# Standard error of best focus from a quadratic Bossung fit

**Student:** I fit a parabola to linewidth against focus and read best focus off its vertex. The claimed error is

$$\operatorname{var}(z_0)=\frac{3s^2}{b^2NR^2}\left[1+\frac{60z_0^2}{R^2}\right].$$

I distrust the bracket. Why should the error depend on where best focus happens to lie?

**Lecturer:** Let us fix the premises first, then the bracket will have to earn its place.

1. At fixed dose the linewidth is $w(z)=w_0+b(z-z_0)^2$ with $b\neq0$. Here $z$ is focus measured from the centre of the scan, and $z_0$ is the true best focus.
2. There are $N\ge3$ equally spaced foci $z_k$, from $-R/2$ to $R/2$ inclusive. The focus settings carry no error.
3. The readings are $y_k=w(z_k)+\varepsilon_k$. The noise terms $\varepsilon_k$ are independent, with mean zero and variance $s^2$.
4. All three coefficients of the parabola are fitted by unweighted least squares.
5. "Dense" means $N\to\infty$ at fixed $R$, keeping the leading term in $1/N$.

**Student:** You call $b$ the curvature. Is that the second derivative?

**Lecturer:** No. Here $b$ is the coefficient of $z^2$, so the second derivative is $\kappa=2b$. Written with $\kappa$, the prefactor would be $12s^2/(\kappa^2NR^2)$.

## Three coefficients that do not interfere

**Student:** Then I have a three-by-three matrix to invert.

**Lecturer:** A good basis makes it diagonal. Let $m_2=\frac1N\sum_k z_k^2$ and take

$$\phi_0=1,\qquad \phi_1=z,\qquad \phi_2=z^2-m_2 .$$

The foci are symmetric about zero, so sums of odd powers vanish. Hence

$$\sum_k\phi_0\phi_1=\sum_k z_k=0,\qquad \sum_k\phi_1\phi_2=\sum_k z_k^3-m_2\sum_k z_k=0 .$$

The choice of $m_2$ gives $\sum_k\phi_0\phi_2=\sum_k z_k^2-Nm_2=0$. The three functions are orthogonal on the foci.

**Student:** And the true curve in this basis?

**Lecturer:** Expand the square:

$$w=\left(w_0+bz_0^2+bm_2\right)\phi_0+g\,\phi_1+b\,\phi_2,\qquad g=-2bz_0 .$$

The fit minimises $\sum_k\left(y_k-\hat a\phi_0-\hat g\phi_1-\hat b\phi_2\right)^2$. Setting the derivatives with respect to $\hat g$ and $\hat b$ to zero, and using orthogonality, gives

$$\hat g=\frac{\sum_k\phi_1(z_k)\,y_k}{Q_1},\qquad \hat b=\frac{\sum_k\phi_2(z_k)\,y_k}{Q_2},\qquad Q_j=\sum_k\phi_j(z_k)^2 .$$

Insert $y_k=w(z_k)+\varepsilon_k$. The curve contributes $g$ and $b$, and the noise contributes the rest:

$$\hat g=g+\frac{\sum_k\phi_1\varepsilon_k}{Q_1},\qquad \hat b=b+\frac{\sum_k\phi_2\varepsilon_k}{Q_2}.$$

Both estimates are therefore unbiased. Independence of the noise gives

$$\operatorname{var}(\hat g)=\frac{s^2Q_1}{Q_1^2}=\frac{s^2}{Q_1},\qquad \operatorname{var}(\hat b)=\frac{s^2}{Q_2},\qquad \operatorname{cov}(\hat g,\hat b)=\frac{s^2\sum_k\phi_1\phi_2}{Q_1Q_2}=0 .$$

## The error is a slope divided by a curvature

**Student:** Now I differentiate the vertex formula?

**Lecturer:** You can, but there is a more telling route. The fitted parabola is stationary where $\hat g+2\hat b\hat z_0=0$, so $\hat z_0=-\hat g/(2\hat b)$ when $\hat b\ne0$. Subtract the true value:

$$\hat z_0-z_0=-\frac{\hat g+2z_0\hat b}{2\hat b}=-\frac{\hat q}{2\hat b},\qquad \hat q=\hat g+2z_0\hat b .$$

The quantity $\hat q$ is the slope of the fitted parabola at the true best focus. Its mean is $g+2z_0b=0$. Nothing has been approximated yet.

**Student:** Where does first order come in?

**Lecturer:** In the denominator. Write $\hat b=b+\delta b$. For $|\delta b|<|b|$,

$$\hat z_0-z_0=-\frac{\hat q}{2b}\left(1-\frac{\delta b}{b}+\cdots\right).$$

Since $\hat q$ has mean zero and is linear in the noise, $\hat q\,\delta b$ is of second order in the noise. The first-order error is

$$e=-\frac{\hat q}{2b}.$$

The covariance of $\hat g$ and $\hat b$ vanishes, so

$$\operatorname{var}(e)=\frac{\operatorname{var}(\hat g)+4z_0^2\operatorname{var}(\hat b)}{4b^2}
=\frac{s^2}{4b^2}\left[\frac1{Q_1}+\frac{4z_0^2}{Q_2}\right].$$

There is your bracket in embryo. At the scan centre, an error in $\hat b$ does not tilt the fitted curve. At a distance $z_0$ from the centre it tilts it by $2z_0\,\delta b$, and a tilt moves the vertex.

**Student:** But I can put the origin of focus anywhere. Move it onto best focus, and the bracket becomes one.

**Lecturer:** Try it. Set $z=z'+h$. The slope coefficient at the new origin is $\hat g'=\hat g+2h\hat b$, and best focus has the coordinate $z_0'=z_0-h$. Then

$$\hat g'+2z_0'\hat b=\hat g+2h\hat b+2(z_0-h)\hat b=\hat q .$$

The slope $\hat q$ is unchanged, so its variance is too. What changes is the bookkeeping: since $\hat g$ and $\hat b$ are uncorrelated, $\operatorname{var}(\hat g')=s^2/Q_1+4h^2s^2/Q_2$. With the origin on best focus, $h=z_0$ and $z_0'=0$, so this is the whole variance of $\hat q$. Your proposal kept the old variance $s^2/Q_1$ for the new slope coefficient. The $z_0$ in the result is a distance from the scan centre, whatever label the tool gives that centre.

## From sums to integrals

**Student:** Fine. Now the sums.

**Lecturer:** At fixed $R$ and $N\to\infty$, the average of a continuous function over the foci tends to its average over the interval. Therefore

$$m_2\to\frac1R\int_{-R/2}^{R/2}z^2\,dz=\frac{R^2}{12},\qquad
\frac1N\sum_k z_k^4\to\frac1R\int_{-R/2}^{R/2}z^4\,dz=\frac{R^4}{80}.$$

The first sum is $Q_1=Nm_2$, which tends to $NR^2/12$ at leading order. For the second,

$$\frac{Q_2}{N}=\frac1N\sum_k z_k^4-m_2^2\;\to\;\frac{R^4}{80}-\frac{R^4}{144}=\frac{(9-5)R^4}{720}=\frac{R^4}{180}.$$

**Student:** Why subtract $m_2^2$? The fit has a term in $z^2$, so I would use $R^4/80$ and stop.

**Lecturer:** That would be right if the height of the curve at the scan centre were known. You would then fit $gz+bz^2$ alone, and $\operatorname{var}(\hat b)$ would be $80s^2/(NR^4)$. The bracket would read $1+\frac{80}{3}z_0^2/R^2$. But premise 4 fits the height as well. The constant part of $z^2$ can be absorbed by that height, so it carries no information about $b$. Removing it leaves $R^4/180$.

Now substitute:

$$\operatorname{var}(e)=\frac{s^2}{4b^2}\left[\frac{12}{NR^2}+\frac{4\cdot180\,z_0^2}{NR^4}\right]
=\frac{3s^2}{b^2NR^2}+\frac{180\,s^2z_0^2}{b^2NR^4}.$$

Taking out the common factor gives

$$\boxed{\operatorname{var}(z_0)\equiv\operatorname{var}(e)=\frac{3s^2}{b^2NR^2}\left[1+\frac{60z_0^2}{R^2}\right]}$$

and the standard error is its square root,

$$\sigma_{z_0}=\frac{\sqrt3\,s}{|b|R\sqrt N}\sqrt{1+\frac{60z_0^2}{R^2}} .$$

**Student:** So the sign of $b$ drops out. How far off centre before the bracket hurts?

**Lecturer:** The variance doubles at $|z_0|=R/\sqrt{60}$. With best focus at an end of the scan, $|z_0|=R/2$, the bracket is $1+15=16$, and the standard error is four times its centred value.

The plot below shows the dense-limit standard error, divided by its centred value, against $|z_0|/R$ at fixed $s$, $b$, $N$ and $R$. The upper curve is our three-coefficient fit, which starts flat and then climbs almost in proportion to the distance from the scan centre. The lower curve is the case of a known height at the scan centre, where the ratio reaches only 2.77 at the end of the scan.

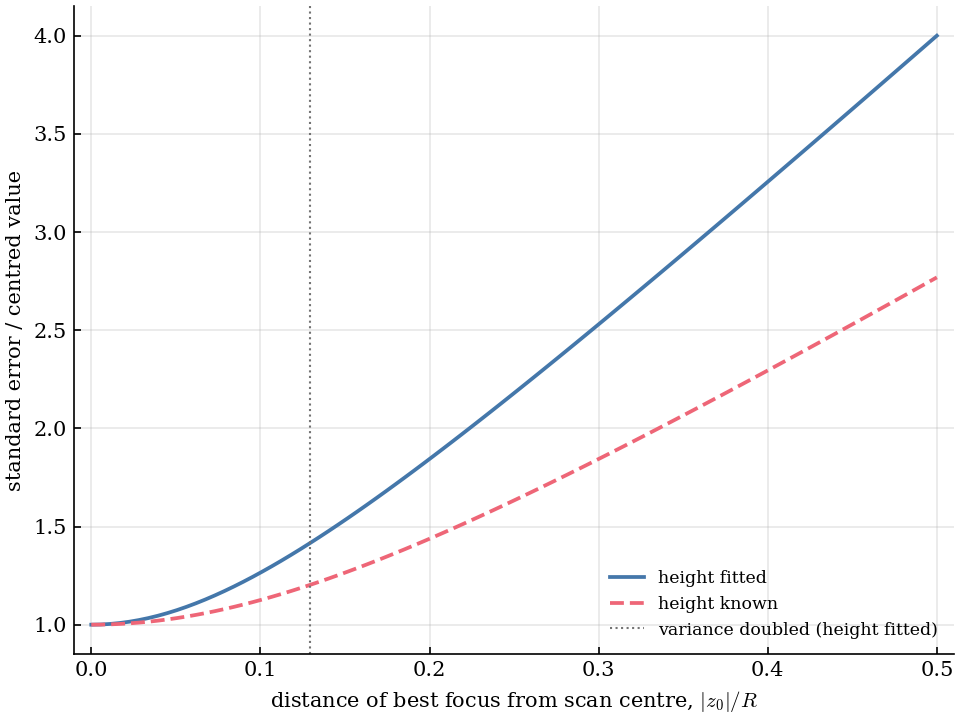

## A finite number of foci

**Student:** My scan has a finite number of foci. Does your integral flatter me?

**Lecturer:** We can do the sums and see. Let $d=R/(N-1)$ be the spacing and $z_k=u_kd$, with $u_k=k-(N-1)/2$ and $k=0,\dots,N-1$. I claim

$$\sum_k u_k^2=\frac{N(N^2-1)}{12},\qquad \sum_k u_k^4=\frac{N(N^2-1)(3N^2-7)}{240}.$$

**Student:** Claim, or prove?

**Lecturer:** Prove, by induction in steps of two. For $N=1$ both sides are zero. For $N=2$ the points are $\pm\frac12$, and both formulas give the correct sums $\frac12$ and $\frac18$. Going from $N$ to $N+2$ adds the points $\pm(N+1)/2$. The sums then grow by $(N+1)^2/2$ and $(N+1)^4/8$. The right-hand sides grow by

$$\frac{(N+1)\left[(N+2)(N+3)-N(N-1)\right]}{12}=\frac{(N+1)(6N+6)}{12}=\frac{(N+1)^2}{2}$$

and

$$\frac{(N+1)\left[(N+2)(N+3)(3N^2+12N+5)-N(N-1)(3N^2-7)\right]}{240}
=\frac{(N+1)\cdot30(N+1)^3}{240}=\frac{(N+1)^4}{8}.$$

The increments agree, so the claim holds for every $N\ge1$. It follows that $Q_1=N(N^2-1)d^2/12$ and

$$Q_2=d^4\left[\sum_k u_k^4-\frac1N\left(\sum_k u_k^2\right)^2\right]
=d^4N(N^2-1)\left[\frac{3N^2-7}{240}-\frac{N^2-1}{144}\right]
=\frac{N(N^2-1)(N^2-4)d^4}{180}.$$

Put these into the variance and replace $d$ by $R/(N-1)$:

$$\operatorname{var}_N(e)=\frac{3s^2}{b^2NR^2}\,\frac{N-1}{N+1}\left[1+\frac{60z_0^2}{R^2}\,\frac{(N-1)^2}{N^2-4}\right].$$

As $N\to\infty$ both added fractions tend to one, which recovers the boxed result. For $N\ge3$ both are below one: the first plainly, the second because $(N-1)^2<N^2-4$ is the same as $2N>5$. So the dense formula overstates the first-order error. It does not flatter you.

## What the variance is a variance of

**Student:** One last complaint. You wrote $\operatorname{var}(z_0)\equiv\operatorname{var}(e)$. Is that really the variance of the fitted vertex?

**Lecturer:** Your suspicion is justified. Suppose the noise is Gaussian. Then $\hat g$ and $\hat b$ are jointly Gaussian and uncorrelated, hence independent, and

$$\langle\hat z_0^2\rangle=\frac14\,\langle\hat g^2\rangle\,\langle\hat b^{-2}\rangle .$$

The density of $\hat b$ is positive at $\hat b=0$, and $\int d\hat b/\hat b^2$ diverges there. The second moment of the vertex is infinite.

**Student:** Then your boxed formula is meaningless!

**Lecturer:** It is the variance of the first-order error, and that has a precise meaning. Combining the two expressions above,

$$\hat z_0-z_0=e\,\frac{b}{\hat b}.$$

For Gaussian noise $e/\sqrt{\operatorname{var}_N(e)}$ is a standard normal variable. Since $\operatorname{var}(\hat b)=s^2/Q_2\to0$ as $N\to\infty$, the ratio $b/\hat b$ tends to one in probability. By Slutsky's theorem, $(\hat z_0-z_0)/\sigma_{z_0}$ tends in distribution to a standard normal variable. So $\sigma_{z_0}$ sets the width of the central distribution of the vertex for large $N$. The infinite moment comes from rare fits in which the parabola is almost flat.

**Student:** So before I quote $\sigma_{z_0}$, I should look at the relative error of $\hat b$.

**Lecturer:** Yes. In the dense limit it is

$$\rho=\frac{\sqrt{\operatorname{var}(\hat b)}}{|b|}=\frac{\sqrt{180}\,s}{|b|R^2\sqrt N}.$$

If $\hat b$ lies one standard error from $b$, the first-order error is multiplied by $1/(1+\rho)$ or $1/(1-\rho)$.

## An i-line focus scan

**Student:** Let me try it. My i-line scan covers $R$ = 2000 nm, and the linewidth noise is $s$ = 8 nm.

**Lecturer:** We need three more inputs, so take a model scan. Assume $N$ = 41 foci, a best focus at $z_0$ = 200 nm from the scan centre, and a linewidth change of 60 nm when focus moves by $R/2$ away from best focus. These three are assumed parameters, so the answer belongs to the model.

**Student:** The spacing is $R/(N-1)$ = 50 nm. The coefficient $b$ is the linewidth change divided by $(R/2)^2$, which is 6.00 × 10⁻⁵ nm$^{-1}$.

For a centred best focus I get

$$\frac{\sqrt3\,s}{|b|R\sqrt N}$$

= 18.0 nm. The bracket $1+60z_0^2/R^2$ is 1.60, so the standard error becomes

$\sigma_{z_0}$ = 22.8 nm.

**Lecturer:** And the checks?

**Student:** The finite-$N$ formula gives 22.1 nm, below the dense value as you proved. The relative error of $\hat b$ is $\rho$ = 0.0698. One standard error in $\hat b$ therefore multiplies the first-order error by 0.935 or 1.08.

**Lecturer:** Then, in the dense approximation, the model scan locates best focus with a first-order standard error of 22.8 nm. In the same approximation, centring the scan on best focus, with everything else unchanged, would reduce it to 18.0 nm.